Student: Polarisability is a sum over excited states. How can Kirkwood bound it from the ground state alone?

Lecturer: Take N nonrelativistic electrons of mass m and charge −e in a local potential, with Hamiltonian H₀ and a nondegenerate ground state ψ₀ of energy E₀. Let M = Σ zᵢ, with the origin chosen so that the ground-state mean ⟨M⟩ vanishes. A uniform static field F along z adds eFM, and the second-order energy −αF²/2 defines α. Excited state n lies Δₙ above E₀, with Mₙ = ⟨n|M|0⟩ taken real. Define oscillator strengths and their moments,

fₙ = 2mΔₙMₙ²/ħ², S(k) = Σ fₙΔₙᵏ.

Second-order perturbation theory gives α = 2e² Σ Mₙ²/Δₙ = (e²ħ²/m) S(−2).

Student: That still needs every level. Show me something small.

Lecturer: Keep the ground state and two excited levels. For a trial first-order correction ψ₁ = a₁|1⟩ + a₂|2⟩ with real coefficients, the Hylleraas functional is

J = ⟨ψ₁|H₀ − E₀|ψ₁⟩ + 2eF⟨ψ₁|M|ψ₀⟩ = Σ Δₙ(aₙ + eFMₙ/Δₙ)² − αF²/2.

Every Δₙ is positive, so α ≥ −2J/F². Kirkwood takes ψ₁ = cMψ₀, meaning aₙ = cMₙ. Then

J = (ħ²/2m)[c²S(0) + 2ceF S(−1)].

The minimum lies at c = −eF S(−1)/S(0) and gives

α ≥ α_K = (e²ħ²/m) S(−1)²/S(0).

Student: But the best coefficients are −eFMₙ/Δₙ. One constant c cannot supply two different denominators.

Lecturer: It replaces both by the single energy S(0)/S(−1). Subtraction gives the cost:

α − α_K = (e²ħ²/m) f₁f₂(1/Δ₁ − 1/Δ₂)²/(f₁ + f₂).

This vanishes if one strength is zero or the two gaps coincide. Three levels therefore make the smallest model with a strict inequality.

Student: You could pick those strengths to suit yourself. Get them from a quantum dot.

Lecturer: Model a CdSe dot as one electron in a hard-walled sphere of radius R = 3 nm, with a flat potential inside and an assumed isotropic effective mass m = 0.1 mₑ. The numbers belong to this model, and F is the field inside it.

With s = r/R, the ground state is ψ₀ = A sin(πs)/s, where A normalises it. The operator z couples it to the p states proportional to j₁(xₙs) cos θ. Here j₁ is the spherical Bessel function and xₙ are the positive roots of tan x = x. Integrating with normalised states gives

Δₙ = ħ²(xₙ² − π²)/(2mR²),
|Mₙ| = 4πxₙR/[√3 (xₙ² − π²)²],
fₙ = 16π²xₙ²/[3(xₙ² − π²)³].

The lowest two are

1p: x₁ = 4.4934, Δ₁ = 0.437 eV, f₁ = 0.9667,
2p: x₂ = 7.7253, Δ₂ = 2.11 eV, f₂ = 0.0254.

In the unit α₀ = me²R⁴/ħ², the three-level model has α = 0.036338 α₀ and α_K = 0.035754 α₀. The bound falls short by 1.6%.

Student: You still used excited states, and your strengths add up to 0.9921 instead of one.

Lecturer: Restoring the omitted states answers both objections. The completed square holds for any number of levels, with integrals over any continuum. For the complete set, closure gives S(−1) = 2m⟨M²⟩/ħ², and the Thomas–Reiche–Kuhn sum rule gives S(0) = N. Hence

α ≥ α_K = 4me²⟨M²⟩²/(Nħ²),

which contains a ground-state average and no excited state. The shortfall becomes a sum of three-level terms, one for each pair of excited states:

α − α_K = (e²ħ²/mN) Σ fₙfₗ(1/Δₙ − 1/Δₗ)², summed over n < l.

For one electron in a spherical state, ⟨M²⟩ = ⟨r²⟩/3. Our sphere has ⟨r²⟩ = R²[1/3 − 1/(2π²)], so

α_K = (4/9)[1/3 − 1/(2π²)]² α₀ = 0.035513 α₀.

Student: A lower bound could lie far below the answer. What is α for the complete sphere?

Lecturer: Solve (H₀ − E₀)ψ₁ = −eFzψ₀. Writing ψ₁ = A(meFR³/ħ²) w(s) cos θ/s turns it into

w″ − 2w/s² + π²w = 2s sin(πs).

The solution that is regular at the centre and vanishes at the wall is

w = −[(s² − 1) cos(πs) + sin(πs)/(πs)]/(2π).

Then

α = −2e⟨ψ₀|z|ψ₁⟩/F = (4π² + 3)α₀/(12π⁴) = 0.036340 α₀.

Kirkwood's value is 2.3% lower.

Student: So adding states made the bound worse?

Lecturer: Yes. The omitted levels raise S(0) by 0.80%, S(−1) by 0.060% and S(−2) by 0.0051%. Thus α rises while S(−1)²/S(0) falls.

Kirkwood's trial function still stays close to the exact correction across the complete sphere, a little too small in magnitude in the interior and a little too large near the wall. The plot shows −w(s) for the exact solution and for ψ₁ = cMψ₀ at the best c, where −w = 2⟨r²⟩s sin(πs)/(3R²); neither curve depends on R, m or F. By the completed square, this mismatch enters J only quadratically, which is why the bound comes so near α.

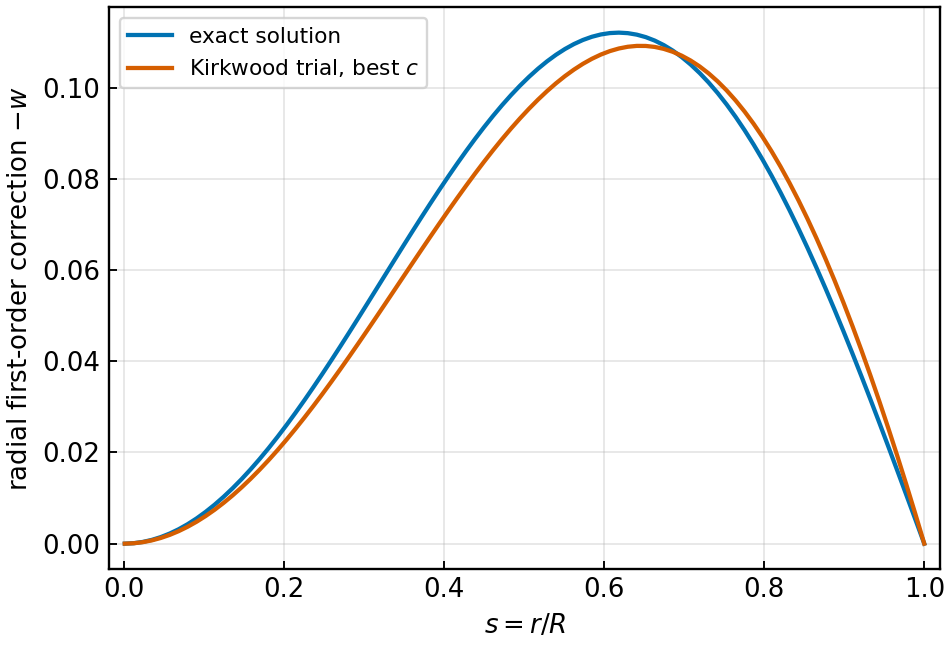

Student: Does the inequality survive without a wall?

Lecturer: Its proof used none. Hydrogen, with a fixed nucleus and in atomic units, has ⟨r²⟩ = 3, so α_K = (4/9)⟨r²⟩² = 4. Its first-order equation is solved by ψ₁ = −Fz(1 + r/2)ψ₀, which gives α = 9/2.

Student: And what level shift does the bound guarantee in our dot?

Lecturer: Treat the dot as an isotropic dielectric sphere in vacuum, with the static dielectric constant of CdSe, ε = 9.5 (300 K, compiled by Rakita 2019). An applied field F₀ = 0.01 V/nm gives the uniform interior field F = 3F₀/(ε + 2) = 0.00261 V/nm. At second order, Kirkwood's bound guarantees that the model's ground level falls by at least 0.01285 meV. The complete solution gives 0.01314 meV.